Dear colleague,

A steady current through a growing oxide adds a constant speed to parabolic growth. Reversed, it stops the film at a thickness set by the current. Below I derive both results, work out their limits, and put in numbers for a wafer at 500 °C, biased positive and drawing 1 mA cm⁻².

1. PREMISES AND SIGNS

The oxide is a flat film of thickness X between the silicon and an oxygen plasma. Its total conductivity s, ionic fraction ti and electronic fraction te = 1 − ti are constant in space and time. One ion moves, doubly charged oxygen, with charge magnitude q = 2e. Each ion that reaches the silicon makes an oxide volume W. Both faces are in local equilibrium, and the oxygen potential at the plasma face is fixed. The whole current passes through the oxide.

The current density j is positive when conventional current runs from the wafer through the oxide to the plasma face. Negative oxygen ions then move towards the silicon. V is the voltage of the wafer relative to the plasma face, defined by the electrochemical potential of electrons. The reaction emf F > 0 is the free energy released per ion delivered, divided by q.

2. THE GROWTH LAW

Electrons respond to V alone, ions to V + F:

    je = s te V/X,    ji = s ti (V + F)/X.

Their sum is j, so

    V = jX/s − ti F.    (1)

Putting this into ji, and using 1 − ti = te, gives

    dX/dt = W ji/q = (W ti/q)(j + s te F/X).    (2)

3. DIMENSIONAL ANALYSIS

Equation (2) contains two constants: a = W ti j/q, a speed, and b = W ti te s F/q, a length squared per time. With X and t that makes four quantities in two dimensions, hence two dimensionless groups. For j > 0 the natural units are

    Xc = b/a = s te F/j,
    tc = b/a² = q s te F/(W ti j²).

With x = X/Xc and τ = t/tc, equation (2) becomes dx/dτ = 1 + 1/x. Integration from zero thickness gives

    x − ln(1 + x) = τ,    (3)

or, in the original variables,

    X − Xc ln(1 + X/Xc) = W ti j t/q.

Doubling j halves Xc and quarters tc. W and q change the clock but leave Xc alone. The conductivity and the emf enter (2) only as the product sF.

4. SHORT TIMES AND WEAK CURRENTS

For small x, the left side of (3) is x²/2 − x³/3 + x⁴/4 − … . Set y = √(2τ) and try x = y + Ay² + By³. Matching the powers y³ and y⁴ gives A = 1/3 and B = 1/36. With the zero-current thickness Xp = √(2bt) this reads

    X = Xp + Xp²/(3Xc) + Xp³/(36Xc²) + … .    (4)

Since Xp² = 2bt and b/Xc = a, the second term is (2/3)W ti j t/q. A weak current therefore adds two thirds of the thickness that its ionic share would grow alone. The missing third is lost because the thicker film slows the parabolic part.

5. LONG TIMES AND STRONG CURRENTS

Write x = τ + δ, so that δ = ln(1 + τ + δ). Solving by iteration for large τ gives

    x = τ + ln(1 + τ) + ln(1 + τ)/(1 + τ) + … .    (5)

The leading law is linear, X ≈ W ti j t/q. At fixed j the excess over it grows as Xc ln(1 + t/tc). At fixed t and rising j the excess tends to zero, because Xc falls as 1/j while the logarithm grows only as ln j.

6. WHERE THE CROSSOVERS LIE

The two terms of (2) are equal at X = Xc. By (3) this happens at τ = 1 − ln 2 = 0.307. The leading laws x = √(2τ) and x = τ intersect later, at τ = 2, where both give x = 2 but (3) gives x = 3.51. The intersection of two fitted asymptotes is thus a different mark from equality of the rates.

The local exponent n = d ln X/d ln t follows from (3):

    n = (1 + x)[x − ln(1 + x)]/x².

It starts as 1/2 + x/6 and tends to 1 at large x. It equals 3/4 at x = 4.12.

At a fixed time t, the condition t/tc = 1 − ln 2 locates the crossover in every parameter:

    j* = √[(1 − ln 2) q s te F/(W ti t)]
    (sF)* = W ti j² t/[(1 − ln 2) q te]
    (W/q)* = (1 − ln 2) s te F/(ti j² t)
    (ti/te)* = (1 − ln 2) q s F/(W j² t)

Growth is on the linear side for j, W/q or ti/te above its mark, and for sF below its mark.

7. THE TRANSPORT FRACTIONS

These need separate care, because ti + te = 1.

Small ti, at fixed t and j > 0:

    X = √(2W ti s F t/q) + (2/3)W ti j t/q + … .

The film is parabolic and its thickness vanishes as √ti.

Small te, at fixed t and j > 0:

    X = Wjt/q + te (sF/j) ln[W j² t/(q te s F)] − te Wjt/q + … .

Without current, growth would vanish in this limit, since no electrons could return. With current, the external circuit returns them.

At a given thickness, the rate (2) is a downward parabola in ti with its top at ti = (1 + jX/(sF))/2. For j > 0 and X ≥ sF/j the best value is ti = 1.

8. REVERSED CURRENT: THE STOPPED THICKNESS

Let j = −|j|. Equation (2) becomes

    dX/dt = (W ti|j|/q)(Xs/X − 1),    Xs = s te F/|j|.    (6)

Growth from zero slows and approaches Xs from below. With r = X/Xs and tc evaluated with |j|, integration gives

    −r − ln(1 − r) = t/tc.    (7)

Early on, r = y − y²/3 + y³/36 + …, which is (4) with the sign of j changed. Late, r = 1 − exp(−1 − t/tc) + …, so the remaining gap closes with time constant tc. If the face reactions can also run backwards, a film thicker than Xs shrinks towards it.

At Xs, equation (1) gives V = −te F − ti F = −F. The ionic driving force is then zero, and electrons carry the whole current.

The limits of Xs follow directly. It falls as 1/|j| and rises in proportion to sF. It vanishes as te → 0. As ti → 0 it tends to sF/|j|, but tc diverges as 1/ti, so the stop takes ever longer to reach.

A fixed voltage acts differently. Then dX/dt = W ti s(V + F)/(qX), which is parabolic for every V > −F and selects no finite thickness. The stopped thickness belongs to a fixed current.

9. NUMBERS FOR YOUR WAFER

I use a model oxide with assumed constants at 500 °C: s = 10⁻⁹ A V⁻¹ cm⁻¹, ti = 0.02, F = 2 V and W = 0.023 nm³. The results are the model's. At 1 mA cm⁻² they give

    Xc = 19.6 nm
    tc = 1370 s
    current-driven speed a = 0.0144 nm/s
    parabolic constant 2b = 0.563 nm²/s

Thickness from zero, by (3), by √(2bt) and by (7):

    After 60 s: assisted 6.40 nm; no current 5.81 nm; reversed 5.25 nm.
    After 600 s: assisted 24.5 nm; no current 18.4 nm; reversed 13.1 nm.
    After 3600 s: assisted 84.4 nm; no current 45.0 nm; reversed 19.1 nm.

Time t runs up to 7200 s in the plot of these three thicknesses, with the model's constants fixed and |j| = 1 mA cm⁻² in the assisted and reversed cases. The assisted film draws steadily ahead of the film without current, and its curve straightens. The reversed film levels off at the stopped thickness Xs = 19.6 nm.

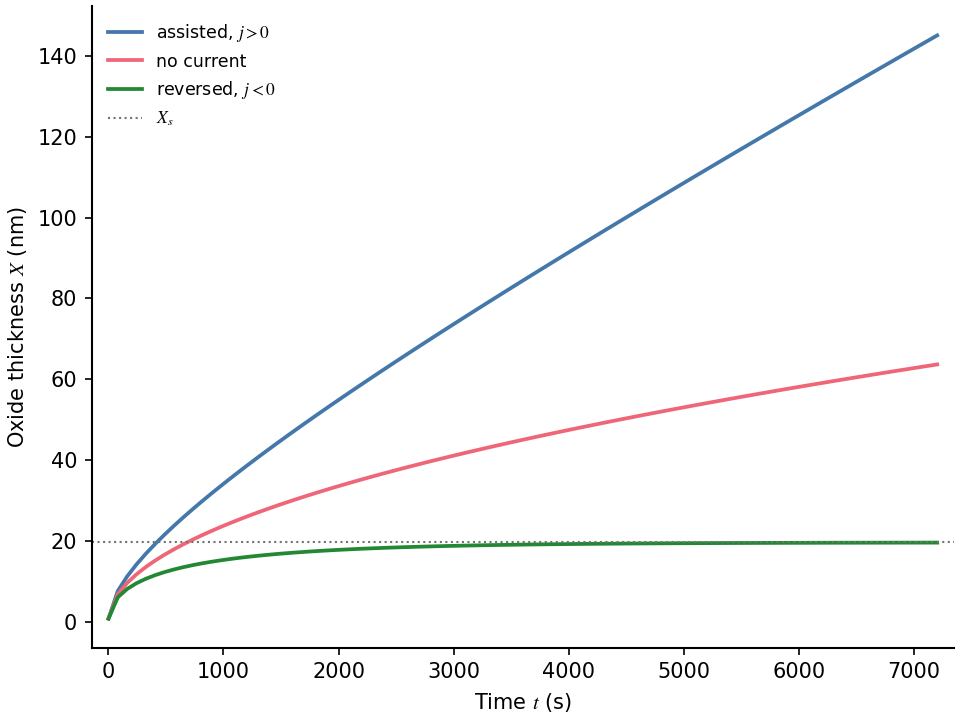

The assisted film passes Xc after 419 s and reaches n = 3/4 after 3390 s. The three terms of (4) give 6.399 nm at 60 s, against 6.399 nm from (3). The three terms of (5) give 83.94 nm at 3600 s, against 84.39 nm.

For a run of 3600 s, changing one parameter at a time, the crossovers are:

    current density: 0.341 mA cm⁻²
    conductivity: 8.59 × 10⁻⁹ A V⁻¹ cm⁻¹
    transport ratio ti/te: 0.00238

Your current lies above the first mark, the model's conductivity below the second and its ti/te above the third. All three put the end of the run on the linear side.

By (1), the wafer voltage needed to hold the current is 8.40 V at 3600 s. It is positive once X exceeds ti s F/j = 0.400 nm. In the thinner film the emf drives more than the set current, and V is negative.

With the current reversed at the same magnitude, growth stops at Xs = 19.6 nm. The film reaches 99 % of that after 4940 s. At 3600 s its voltage is −1.95 V, on the way to −F. To stop at 10 nm instead, set |j| = s te F/X = 1.96 mA cm⁻².

10. A PAIR OF WAFERS THAT FIXES THE CONSTANTS

Grow two films from zero for the same short time, one with +j and one with −j. In (4) the even powers of j cancel from the difference:

    ΔX = (4/3)W ti|j|t/q + … .

With W and q known, this gives ti. In the model, the full laws (3) and (7) give ΔX = 1.15 nm at 60 s, and the short-time formula then returns ti = 0.01998, against the input 0.02.

Next, let the reversed film run to its stop. Its voltage there is −F, and its thickness gives s te = |j|Xs/F. With te = 1 − ti, the total conductivity follows. One pair of films and one voltage reading thus determine ti, te, s and F within the premises of section 1.